# Random redistribution of SiH₂Cl₂ to silane at 60 °C

**Lecturer:** A closed vessel is charged with 2.00 mol of SiH₂Cl₂ at 60 °C. Hydrogen and chlorine ligands exchange between silicon atoms until equilibrium. Each silicon atom keeps four ligands, no Si–Si bonds form, and all species stay in one ideal-gas phase. Write $n$ for the number of chlorine atoms in SiH$_{4-n}$Cl$_n$, $x_n$ for its mole fraction, and $q$ for the chlorine share of all ligands.

- **(a)** How much silane forms in the random limit?
- **(b)** What are the equilibrium constants of the exchange steps in that limit?
- **(c)** Readings invented for this exercise give the equilibrium mole fractions $x_0$ to $x_4$ as 0.04, 0.20, 0.50, 0.24 and 0.02. What free energies do they imply beyond the random limit?

"Random limit" means that the standard chemical potentials have the form

$$\mu_n^\circ = a + bn - RT\ln g_n ,\qquad g_n=\binom{4}{n},$$

where $a$ and $b$ do not depend on $n$, and $g_n$ counts the ways to put $n$ chlorine atoms on four labelled sites.

**Student:** I object to the labels. A rotating SiH₃Cl molecule has no site number one. Its four placements are the same molecule.

**Lecturer:** The count comes from the rotation itself. The classical rotational partition function is divided by the symmetry number $\sigma_n$, which is 12, 3, 2, 3, 12 for $n=0$ to 4. This adds $RT\ln\sigma_n$ to $\mu_n^\circ$. Since $12/\sigma_n$ is 1, 4, 6, 4, 1, it equals $g_n$, and

$$RT\ln\sigma_n = RT\ln 12 - RT\ln g_n .$$

The term $RT\ln 12$ is the same for all five species and goes into $a$. The premise is that the rest of $\mu_n^\circ$ is linear in $n$.

**Student:** Why linear? If exchange is neutral, shouldn't the rest be constant?

**Lecturer:** Take the exchange step 2 SiH$_{4-n}$Cl$_n$ = SiH$_{5-n}$Cl$_{n-1}$ + SiH$_{3-n}$Cl$_{n+1}$. The linear part contributes

$$[a+b(n-1)]+[a+b(n+1)]-2[a+bn]=0 .$$

Exchange conserves ligands, so $b$ drops out.

**Student:** Then zero heat of exchange is all you need.

**Lecturer:** It is not enough. $\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ$, so with $\Delta H^\circ=0$ an entropy beyond the site count could still shift the equilibrium. The premise sets the whole non-statistical free energy of exchange to zero.

## Part (a): the silane amount

**Student:** Show me that a binomial follows, without assuming that ligands are dealt out at random.

**Lecturer:** At equilibrium each exchange step has zero reaction free energy:

$$\mu_{n-1}+\mu_{n+1}=2\mu_n,\qquad n=1,2,3 .$$

So $\mu_n$ is linear in $n$. For an ideal gas $\mu_n=\mu_n^\circ+RT\ln(x_np/p^\circ)$, with $p$ the total pressure and $p^\circ$ the standard pressure. Insert $\mu_n^\circ$, and $\ln(x_n/g_n)$ must be linear in $n$ too:

$$x_n=A\,g_n z^n .$$

Two conditions fix $A$ and $z$. The fractions sum to one, so $A(1+z)^4=1$. The mean number of chlorine atoms per silicon is $4q$, so

$$\frac{\sum_n n\,g_nz^n}{(1+z)^4}=\frac{4z}{1+z}=4q
\quad\Rightarrow\quad z=\frac{q}{1-q}.$$

Substitution gives

$$x_n=\binom{4}{n}q^n(1-q)^{4-n}.$$

The charge is SiH₂Cl₂, so $q=2/4=1/2$ and $x_0=(1/2)^4=1/16$. Exchange conserves the number of molecules, so the silane amount is 2.00 mol × 1/16 = 0.125 mol.

**Student:** That seems stingy. Half the ligands are hydrogen, enough to turn half the silicon into silane.

**Lecturer:** The ligand balance permits that, through 2 SiH₂Cl₂ = SiH₄ + SiCl₄ run to completion. The random limit gives this reaction the constant

$$\frac{x_0x_4}{x_2^2}=\frac{1\cdot1}{6^2}=\frac1{36},$$

so it stops well short of completion. Silane needs hydrogen on all four sites, each with probability 1/2.

The chlorine share $q$ runs from 0 to 1 in the plot, which shows the five mole fractions in the random limit. At $q=1/2$, the share set by this charge, SiH₂Cl₂ peaks at 3/8, while the falling silane curve meets the rising SiCl₄ curve at only 1/16.

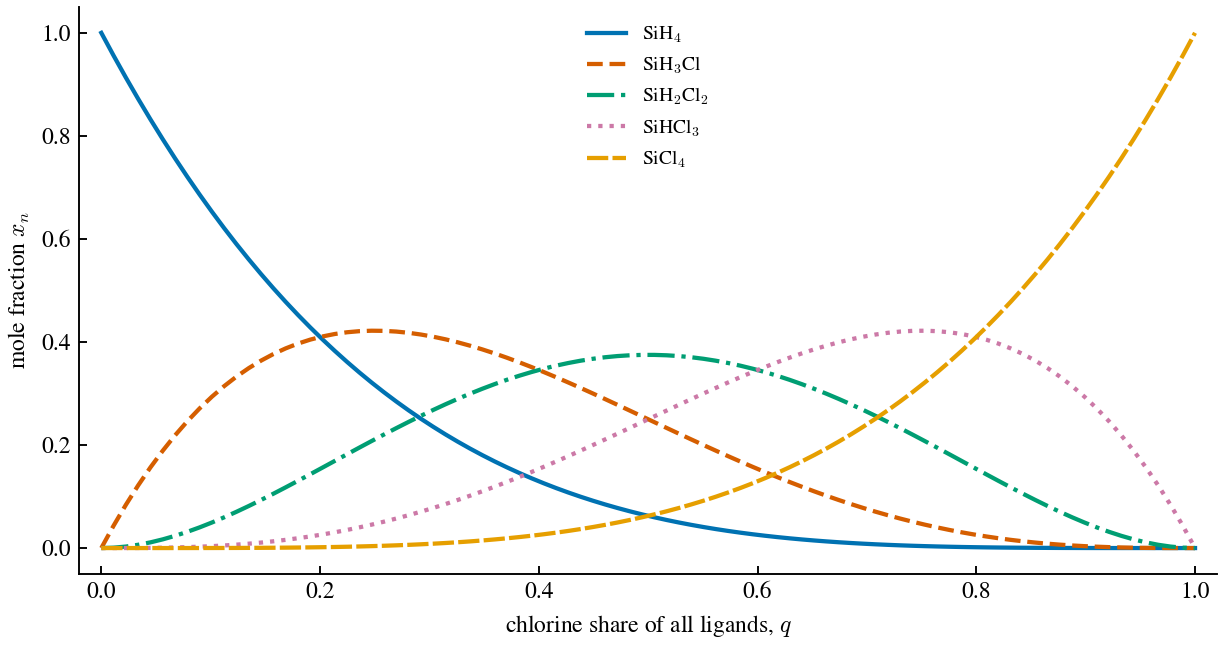

## Part (b): the constants

**Lecturer:** Each exchange step turns two molecules into two, so pressure cancels and $K$ can be written in mole fractions. The powers of $q$ and $1-q$ cancel as well:

$$K_n^{\rm ran}=\frac{x_{n-1}x_{n+1}}{x_n^2}=\frac{g_{n-1}g_{n+1}}{g_n^2}.$$

- 2 SiH₃Cl = SiH₄ + SiH₂Cl₂: $K_1^{\rm ran}=1\cdot6/4^2=3/8$
- 2 SiH₂Cl₂ = SiH₃Cl + SiHCl₃: $K_2^{\rm ran}=4\cdot4/6^2=4/9$
- 2 SiHCl₃ = SiH₂Cl₂ + SiCl₄: $K_3^{\rm ran}=6\cdot1/4^2=3/8$

**Student:** All three are below one. So exchange costs energy after all, and you said it was neutral.

**Lecturer:** A constant below one means that the standard free energy of the step, $\Delta G^\circ=-RT\ln K$, is positive. That need not be a cost in energy. With $T$ = (60 + 273.15) K = 333.15 K,

$$RT\ \text{is}$$

8.314 J/(mol K) × 333.15 K = 2.77 kJ/mol. The second step therefore has $\Delta G^\circ=-RT\ln(4/9)$ = 2.25 kJ/mol. If $\Delta H^\circ=0$, this is all entropy: $\Delta S^\circ=R\ln(4/9)$ = −6.74 J/(mol K). Two SiH₂Cl₂ molecules have $6\cdot6$ placements, and the products have $4\cdot4$.

## Part (c): the departures

**Student:** Before you use the readings, how do I know they fit the charge?

**Lecturer:** Check two balances. The fractions sum to 1.00, and the mean chlorine number $\sum_n n x_n$ is 2.00, as SiH₂Cl₂ requires.

Now let the step have a non-statistical free energy $W_n$, per mole of reaction as written. Then $\Delta G_n^\circ=-RT\ln K_n^{\rm ran}+W_n$. Equilibrium also requires $\Delta G_n^\circ=-RT\ln K_n$, so

$$W_n=-RT\ln\frac{K_n}{K_n^{\rm ran}} .$$

| Step | $K_n$ from readings | $K_n^{\rm ran}$ | $W_n$ (kJ/mol) |
|---|---:|---:|---:|
| 2 SiH₃Cl = SiH₄ + SiH₂Cl₂ | 0.500 | 3/8 | −0.797 |
| 2 SiH₂Cl₂ = SiH₃Cl + SiHCl₃ | 0.192 | 4/9 | 2.32 |
| 2 SiHCl₃ = SiH₂Cl₂ + SiCl₄ | 0.174 | 3/8 | 2.13 |

**Student:** The first step, the one that makes silane, has a negative $W_1$. Yet the readings show less silane than the random limit. Isn't that a contradiction?

**Lecturer:** No, because the first step consumes SiH₃Cl, which the second step must supply. Add the second step twice to the first:

$$3\,\mathrm{SiH_2Cl_2}=\mathrm{SiH_4}+2\,\mathrm{SiHCl_3}.$$

Constants multiply and free energies add:

$$K_{\rm S}^{\rm ran}=\left(\frac49\right)^2\frac38=\frac2{27},\qquad W_{\rm S}=2W_2+W_1 .$$

The readings give $K_{\rm S}=x_0x_3^2/x_2^3$ = 0.0184 and $W_{\rm S}$ = 3.85 kJ/mol. The positive $2W_2$ outweighs the negative $W_1$.

**Student:** Then I can call $W_{\rm S}$ the heat of the reaction.

**Lecturer:** Not from one temperature. $W_{\rm S}$ is an enthalpy minus $T$ times a non-statistical entropy, and one number does not fix two unknowns.

**Answers.** (a) The random limit gives 0.125 mol of silane. (b) The constants are 3/8, 4/9 and 3/8. (c) The departures are −0.797, 2.32 and 2.13 kJ/mol for the three steps and 3.85 kJ/mol for the overall route to silane. The invented readings correspond to 0.0800 mol of silane.